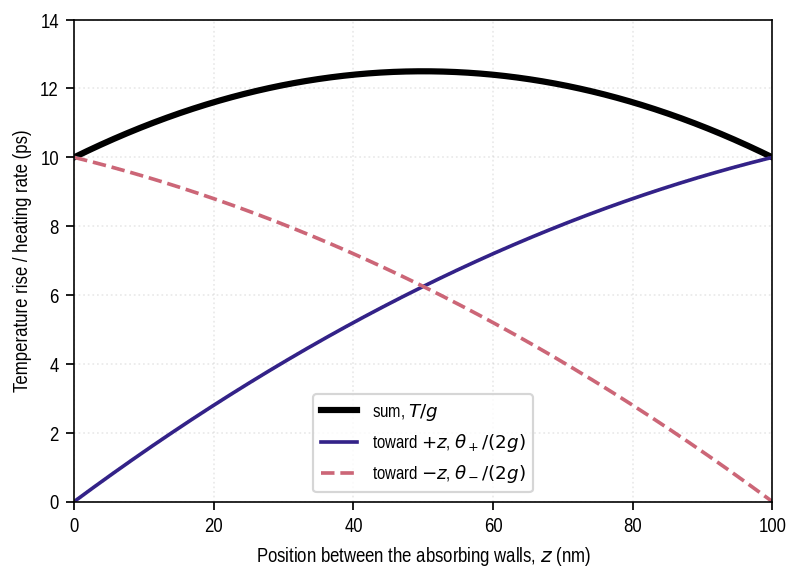

How far do the phonons in this film fly between scatterings? No axis shows that distance, but it can be found from the space between the two thin curves and the height of the thick one.

The film is a simplified model: phonons of a single speed $v$ move only toward $+z$ or $-z$, and every scattering draws one of the two directions afresh. Heating is uniform, at a rate $g$ in kelvin per picosecond, and both walls absorb whatever arrives. The temperature rises of the two streams are $\theta_+$ and $\theta_-$, and $T$ is their average. Dividing by $g$ leaves a time, hence the picoseconds on the vertical axis.

**The relation**

Follow both streams a small step toward larger $z$. Heating makes the $+z$ stream grow and the $-z$ stream shrink by equal amounts, so it cancels in their sum. What remains is scattering, which feeds the weaker stream from the stronger. With $\Lambda$ the mean free path,

$$\text{slope of black curve}=\frac{\text{dashed}-\text{blue}}{\Lambda}.$$

The figure shows this directly. The black curve climbs where the dashed curve lies above the blue one, is level where they cross, and falls beyond.

Summing the slope from the left wall to the crossing gives

$$\Lambda=\frac{\text{area between the thin curves, left half}}{\text{rise of the black curve, wall to crest}}.$$

**The readings**

The area has two bowed sides, yet it equals that of a triangle. Both curves bow upward by the same amount, so the gap between them shrinks linearly; compare it at 0, 20 and 40 nm. It starts at 10 ps and closes at 50 nm:

$$\text{area}=\tfrac12\times 50\ \text{nm}\times 10\ \text{ps}=250\ \text{nm ps}.$$

Now read the black curve at its crest and subtract its value at the wall. Dividing 250 nm ps by that rise gives

$$\Lambda\approx 100\ \text{nm}.$$

The centre of the thick line can be placed to about 0.1 ps. The rise is a small difference between two such readings, so it carries nearly all the error: about 6 %, or 6 nm. Within that margin, the free path equals the thickness of the film.

**From a distance to a count**

The wall reading also gives the speed. In the steady state, half of the heat made in the film leaves through each wall, however often the phonons scatter on the way. This fixes the black curve at the wall to $L/2v$, with $L=100$ nm the thickness, so

$$v=\frac{100\ \text{nm}}{2\times10\ \text{ps}}=5\ \text{nm/ps},$$

which is 5 km/s. The mean time between scatterings is then $\Lambda/v\approx20$ ps.

The black curve can now be read as a set of life stories. Choose a point in the film, pick a phonon there at random and trace its path backward, drawing a new direction at each scattering, until it meets a wall. At the wall the temperature rise of the incoming stream is zero, so all the rise found at the starting point was collected along the path, at the rate $g$. Therefore $T/g$ is the average duration of these backward paths.

For paths that start at midfilm, that duration is the height of the crest. Divide it by 20 ps and you have the average number of scatterings per path: about 0.63, with a reading error of roughly 0.05.

An average below one means that many paths have no scattering at all. From the middle, either wall is 50 nm away, so a fraction $e^{-50/100}\approx0.61$ runs straight out. These paths last exactly 10 ps each. The whole height of the crest above the 10 ps line is therefore supplied by the other 39 %, which scatter about 1.6 times each on average.